# Stochastic series expansion: weight, energy and specific heat

Stochastic series expansion (SSE) writes the partition function as a sum of non-negative weights of operator strings. The energy and the heat capacity then follow from the mean and the variance of the number $n$ of operators in a string.

## 1. Premises and conventions

We work in the canonical ensemble, with $\beta=1/(k_BT)$ and $Z=\mathrm{Tr}\,e^{-\beta H}$. The energy $E$ and the heat capacity $C=dE/dT$ refer to the whole system of $N$ sites, so the specific heat per site is $C/N$.

**P1. Finite system.** The Hilbert space has finite dimension and an orthonormal basis $\{|\alpha\rangle\}$. The Hamiltonian is Hermitian and independent of temperature.

**P2. Bond decomposition.** With a constant $E_c$ and $N_b$ bonds,

$$H=E_c-K,\qquad K=\sum_{b=1}^{N_b}\left(H_{1,b}+H_{2,b}\right)\neq0, \tag{1}$$

where $H_{1,b}$ is diagonal in the basis and $H_{2,b}$ has no diagonal elements.

**P3. No branching.** Each $H_{a,b}$ maps a basis state to a multiple, possibly zero, of a single basis state.

**P4. Positivity.** All matrix elements of all $H_{a,b}$ are real and non-negative.

## 2. A chain that satisfies the premises

Take an open spin-1/2 chain with $N_b=N-1$ bonds, dimensionless spin operators, exchange $J>0$ and anisotropy $\Delta\ge0$:

$$H=J\sum_{b=1}^{N_b}\left[\tfrac12\left(S_b^+S_{b+1}^-+S_b^-S_{b+1}^+\right)+\Delta S_b^zS_{b+1}^z\right].$$

Rotate every second spin by $\pi$ about the $z$ axis. This unitary transformation preserves the spectrum and sends $S^\pm\to-S^\pm$ on the rotated sites. Each bond contains one rotated site, so the spin-flip term changes sign. The rotated Hamiltonian has the form (1) with

$$H_{1,b}=J\left(\tfrac{\Delta}{4}+\epsilon-\Delta S_b^zS_{b+1}^z\right),\qquad H_{2,b}=\tfrac J2\left(S_b^+S_{b+1}^-+S_b^-S_{b+1}^+\right),$$

$$E_c=N_bJ\left(\tfrac{\Delta}{4}+\epsilon\right). \tag{2}$$

The offset $\epsilon\ge0$ is a free parameter that cancels between $E_c$ and $K$.

In the $S^z$ basis, $H_{1,b}$ has the value $J\epsilon$ on parallel spins and $J(\Delta/2+\epsilon)$ on antiparallel spins. The operator $H_{2,b}$ annihilates a parallel pair and exchanges an antiparallel pair with amplitude $J/2$. P3 and P4 therefore hold.

## 3. From the trace to operator strings

The constant in (1) factors out of the trace:

$$Z=e^{-\beta E_c}Z_K,\qquad Z_K(\beta)=\mathrm{Tr}\,e^{\beta K}=\sum_{n=0}^\infty z_n\beta^n,\qquad z_n=\frac{\mathrm{Tr}\,K^n}{n!}. \tag{3}$$

By P1, $K$ is a finite matrix. The series therefore converges absolutely for every $\beta$ and may be differentiated term by term.

Multiplying out $K^n$ gives one ordered product for each index string $S_n=(a_1,b_1),\dots,(a_n,b_n)$. Writing the trace in the basis gives

$$Z_K=\sum_{n=0}^\infty\sum_\alpha\sum_{S_n}\frac{\beta^n}{n!}\,\langle\alpha|H_{a_n,b_n}\cdots H_{a_1,b_1}|\alpha\rangle. \tag{4}$$

Define the propagated states by $|\alpha(0)\rangle=|\alpha\rangle$ and by taking $|\alpha(p)\rangle$ to be the basis state proportional to $H_{a_p,b_p}|\alpha(p-1)\rangle$. By P3 this state is unique unless the operator annihilates $|\alpha(p-1)\rangle$, in which case the term vanishes. The term also vanishes unless the string closes, $\alpha(n)=\alpha(0)$.

For a closed string, inserting a complete set of states between neighbouring operators leaves a single product:

$$\langle\alpha|H_{a_n,b_n}\cdots H_{a_1,b_1}|\alpha\rangle=\prod_{p=1}^n\langle\alpha(p)|H_{a_p,b_p}|\alpha(p-1)\rangle .$$

By P4 every term of (4) is non-negative, so the normalised terms are probabilities.

## 4. Padding to a fixed length

Choose a cutoff $M$ and keep the terms with $n\le M$. Section 8 bounds the resulting error. Introduce the unit operator $H_{0,0}=1$, and pad each string with $M-n$ copies of it to obtain a string $S_M$ of $M$ slots. From here on, $n$ counts the non-unit operators in $S_M$.

A padded string is fixed by the original string and by the choice of the $n$ slots that its operators occupy, in their original order. Each original string thus appears $\binom Mn$ times. All copies have the same product of matrix elements, because a unit operator contributes a factor 1 and leaves the propagated state unchanged.

To count each term of (4) once, we divide its weight among its copies:

$$\frac{\beta^n}{n!}\binom Mn^{-1}=\frac{\beta^n}{n!}\,\frac{n!\,(M-n)!}{M!}=\frac{\beta^n(M-n)!}{M!}.$$

The **SSE weight** of a closed configuration is therefore

$$\boxed{W(\alpha,S_M)=\frac{\beta^n(M-n)!}{M!}\prod_{p=1}^M\langle\alpha(p)|H_{a_p,b_p}|\alpha(p-1)\rangle} \tag{5}$$

and all other configurations have $W=0$. By construction, the sum of $W$ over all configurations with a given $n\le M$ equals $z_n\beta^n$.

For the isotropic chain, $\Delta=1$ with $\epsilon=0$, every non-zero bond matrix element is $J/2$. The same holds for $\Delta=0$ with $\epsilon=1/2$. In both cases a non-zero weight reduces to $(\beta J/2)^n(M-n)!/M!$.

## 5. The diagonal update

The diagonal update visits the slots $p=1,\dots,M$ in turn and acts as follows.

- At a unit operator, it draws a bond $b$ with probability $1/N_b$ and proposes to insert $H_{1,b}$.
- At a diagonal operator, it proposes with probability 1 to replace it by the unit operator.
- At an off-diagonal operator, it propagates the state and leaves the slot unchanged.

Let a configuration of weight $W_n>0$ have $n$ operators and a unit operator in slot $p$. Let $W_{n+1}$ be the weight after $H_{1,b}$ is inserted there, and define

$$h_b=\langle\alpha(p-1)|H_{1,b}|\alpha(p-1)\rangle .$$

A diagonal operator changes no propagated state, so all other matrix elements in (5) stay the same. Hence

$$\frac{W_{n+1}}{W_n}=\beta h_b\,\frac{(M-n-1)!}{(M-n)!}=\frac{\beta h_b}{M-n}.$$

Detailed balance between the two configurations, with the proposal probabilities included, reads

$$W_n\,\frac1{N_b}\,A_{\rm ins}=W_{n+1}\,A_{\rm rem}.$$

The acceptance probabilities must therefore have the **insertion ratio**

$$\boxed{R=\frac{A_{\rm ins}}{A_{\rm rem}}=\frac{N_b\,\beta\,h_b}{M-n}} \tag{6}$$

The Metropolis choice $A_{\rm ins}=\min(1,R)$, $A_{\rm rem}=\min(1,1/R)$ satisfies this condition. If $n$ denotes the number of operators before the move, a removal is the reverse of an insertion at $n-1$, so

$$A_{\rm ins}=\min\!\left(1,\frac{N_b\beta h_b}{M-n}\right),\qquad A_{\rm rem}=\min\!\left(1,\frac{M-n+1}{N_b\beta h_b}\right). \tag{7}$$

Each single-slot step preserves the distribution $W$, and so does a sweep through all slots.

The diagonal update changes neither $\alpha$ nor the off-diagonal operators. We therefore add a premise for the sampling.

**P5. Ergodicity.** Further moves that preserve $W$ are included, such that the Markov chain is irreducible on the configurations with $W>0$.

By the ergodic theorem for finite Markov chains, averages along the chain then converge to averages with weight $W$.

## 6. Energy and heat-capacity estimators

Without the cutoff, the probability of expansion order $n$ is

$$P(n)=\frac{z_n\beta^n}{Z_K},$$

and we write $\langle n^k\rangle=\sum_n n^kP(n)$. The coefficients $z_n$ do not depend on $\beta$, by P1. The operator $\beta\,\partial_\beta$ therefore multiplies the $n$th term of (3) by $n$, which gives

$$\beta\,\partial_\beta\ln Z_K=\langle n\rangle. \tag{8}$$

Apply the same operator to $\langle n\rangle=Z_K^{-1}\sum_n nz_n\beta^n$. The sum contributes $\langle n^2\rangle$ and the factor $Z_K^{-1}$ contributes $-\langle n\rangle^2$:

$$\beta\,\partial_\beta\langle n\rangle=\langle n^2\rangle-\langle n\rangle^2\equiv\sigma_n^2. \tag{9}$$

The energy is $E=-\partial_\beta\ln Z$, with $\ln Z=-\beta E_c+\ln Z_K$. Equation (8) gives the **energy estimator**

$$\boxed{E=E_c-\frac{\langle n\rangle}{\beta}} \tag{10}$$

Since $d\beta/dT=-k_B\beta^2$, the heat capacity obeys $C/k_B=-\beta^2\,\partial_\beta E$. Differentiating (10) and using (9),

$$\partial_\beta E=\frac{\langle n\rangle}{\beta^2}-\frac{1}{\beta}\,\partial_\beta\langle n\rangle=\frac{\langle n\rangle-\sigma_n^2}{\beta^2}.$$

The **heat-capacity estimator** follows:

$$\boxed{\frac{C}{k_B}=\langle n^2\rangle-\langle n\rangle^2-\langle n\rangle} \tag{11}$$

## 7. The width of the distribution of $n$

Read in reverse, (10) and (11) give the mean and variance of the expansion order:

$$\langle n\rangle=\beta(E_c-E),\qquad \sigma_n^2=\langle n\rangle+\frac{C}{k_B}. \tag{12}$$

Differentiating $E=\mathrm{Tr}(He^{-\beta H})/Z$ shows that $C/k_B$ equals $\beta^2$ times the thermal variance of $H$, which is non-negative. Hence $\sigma_n\ge\sqrt{\langle n\rangle}$. Under the condition $C/k_B\le\langle n\rangle$, equation (12) also gives an upper bound:

$$\sqrt{\langle n\rangle}\le\sigma_n\le\sqrt{2\langle n\rangle}.$$

This condition holds at sufficiently low temperature for any fixed system obeying P1–P4. As $\beta\to\infty$, the ratio $\langle n\rangle/\beta$ tends to the largest eigenvalue of $K$. That eigenvalue is positive, because $K$ is Hermitian, non-zero and has a non-negative trace. Meanwhile $C\to0$, because the finitely many excited levels have exponentially decreasing populations. Thus $\sigma_n/\sqrt{\langle n\rangle}\to1$.

The whole distribution is encoded in the generating function

$$G(\lambda)=\sum_n\lambda^nP(n)=\frac{Z_K(\lambda\beta)}{Z_K(\beta)}. \tag{13}$$

Adding a constant $s>0$ to both $K$ and $E_c$, as an increase of $\epsilon$ does, multiplies $G$ by $e^{\beta s(\lambda-1)}$. This factor generates a Poisson distribution of mean $\beta s$. Both $\langle n\rangle$ and $\sigma_n^2$ therefore grow by $\beta s$, and the estimators (10) and (11) keep their values.

## 8. The error from the cutoff

Sampling with (5) yields $P(n)$ conditioned on $n\le M$, with moments that we call $\langle n^k\rangle_M$. Define the tail sums $t_k=\sum_{n>M}n^kP(n)$. Splitting the full sum at $M$ gives $\langle n^k\rangle=(1-t_0)\langle n^k\rangle_M+t_k$. Since $t_k\ge(M+1)^kt_0\ge t_0\langle n^k\rangle_M$, it follows that

$$0\le\langle n^k\rangle-\langle n^k\rangle_M\le t_k. \tag{14}$$

Choose $\lambda>1$ with $(M+1)\ln\lambda\ge2$. For $k=0,1,2$ the function $n^k\lambda^{-n}$ then decreases for $n\ge M+1$. Write each tail term as $n^k\lambda^{-n}\cdot\lambda^nP(n)$, replace the first factor by its value at $M+1$, and extend the remaining sum to all $n$:

$$t_k\le(M+1)^k\,\lambda^{-(M+1)}\,G(\lambda). \tag{15}$$

By (14), the cutoff shifts the energy (10) by at most $t_1/\beta$. In (11) it lowers $\langle n^2\rangle$ by at most $t_2$, and it lowers $\langle n\rangle^2+\langle n\rangle$ by at most $(2\langle n\rangle+1)\,t_1$. These two changes enter with opposite signs, so the shift in $C/k_B$ is at most the larger of the two bounds.

## 9. Numerical illustration

Take a model antiferromagnetic chain from Section 2 with $N$ = 100 sites at $\beta J$ = 50. We assume the anisotropy $\Delta$ = 0 (the XX chain), the offset $\epsilon$ = 0.5 and the cutoff $M$ = 4600. All results below belong to this model.

At $\Delta=0$, the Jordan–Wigner transformation maps the open chain to free fermions:

$$K=E_c+\frac J2\sum_{b=1}^{N-1}\left(c_b^\dagger c_{b+1}+c_{b+1}^\dagger c_b\right).$$

The standing waves $\sin[\pi qj/(N+1)]$ on the sites $j$ diagonalise the hopping term, with eigenvalues $\omega_q=J\cos[\pi q/(N+1)]$ for $q=1,\dots,N$. Each mode is empty or occupied and contributes a factor $1+e^{\beta\omega_q}$ to the trace. With $x_q=\beta\omega_q/2$ and $\sum_q\omega_q=0$,

$$Z_K=e^{\beta E_c}\prod_{q=1}^N2\cosh x_q .$$

Equations (8) and (9) now give

$$\langle n\rangle=\beta E_c+\sum_qx_q\tanh x_q,\qquad \sigma_n^2=\langle n\rangle+\sum_q\frac{x_q^2}{\cosh^2x_q}.$$

Evaluating these sums and applying (10) and (11) yields the following values.

| Quantity | Value |
|---|---|
| Number of bonds $N_b$ | 99 |
| Constant $\beta E_c$, from (2) | 2475 |
| Mean order $\langle n\rangle$ | 4056.41 |
| Variance $\sigma_n^2$ | 4058.53 |
| Width $\sigma_n$ | 63.71 |
| $\sqrt{\langle n\rangle}$ | 63.69 |
| Energy per site $E/(NJ)$ | −0.3163 |
| Heat capacity $C/k_B$ | 2.12 |
| Specific heat per site $C/(Nk_B)$ | 0.0212 |

Every diagonal matrix element is $h_b=J/2$. At $n$ = 4056, the integer nearest to the mean, the insertion ratio (6) is $R$ = 4.55. By (7), a proposed insertion at this order is accepted with probability 1 and a proposed removal with probability 0.220.

The cutoff lies 8.5 widths above the mean. The choice $\lambda=(M+1)/\langle n\rangle$ = 1.134 satisfies the condition for (15), which bounds the omitted probability $t_0$ by 6.3 × 10⁻¹⁶. The corresponding bounds on the cutoff errors are 5.8 × 10⁻¹⁴ for $E/J$ and 2.3 × 10⁻⁸ for $C/k_B$.

The heat capacity $C/k_B$ makes up a fraction 5.2 × 10⁻⁴ of the variance of $n$. The distribution of the expansion order in this chain therefore has a width of 1.00026 times $\sqrt{\langle n\rangle}$.

By (12), the heat capacity is the excess of $\sigma_n^2$ over the Poisson value $\langle n\rangle$, and the figure shows the resulting ratio $\sigma_n/\sqrt{\langle n\rangle}$ against $\beta J$ for the same chain ($N$ = 100, $\Delta$ = 0) at three offsets $\epsilon$. The ratio peaks where $k_BT$ is of order $J$ and tends to 1 on cooling, a limit almost reached in the tabulated case $\beta J$ = 50. A larger offset adds the same amount to $\langle n\rangle$ and $\sigma_n^2$ without changing $C$, so it brings the ratio closer to 1 at every temperature.

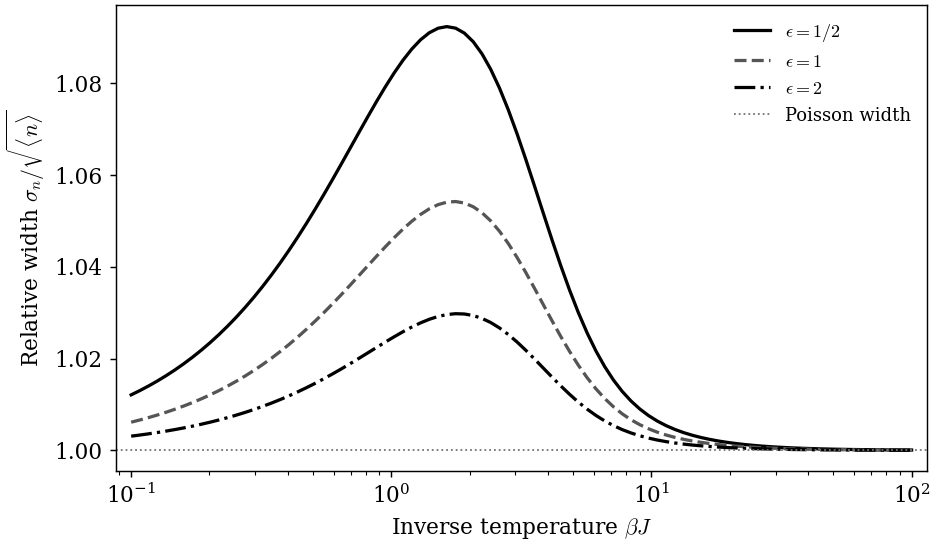

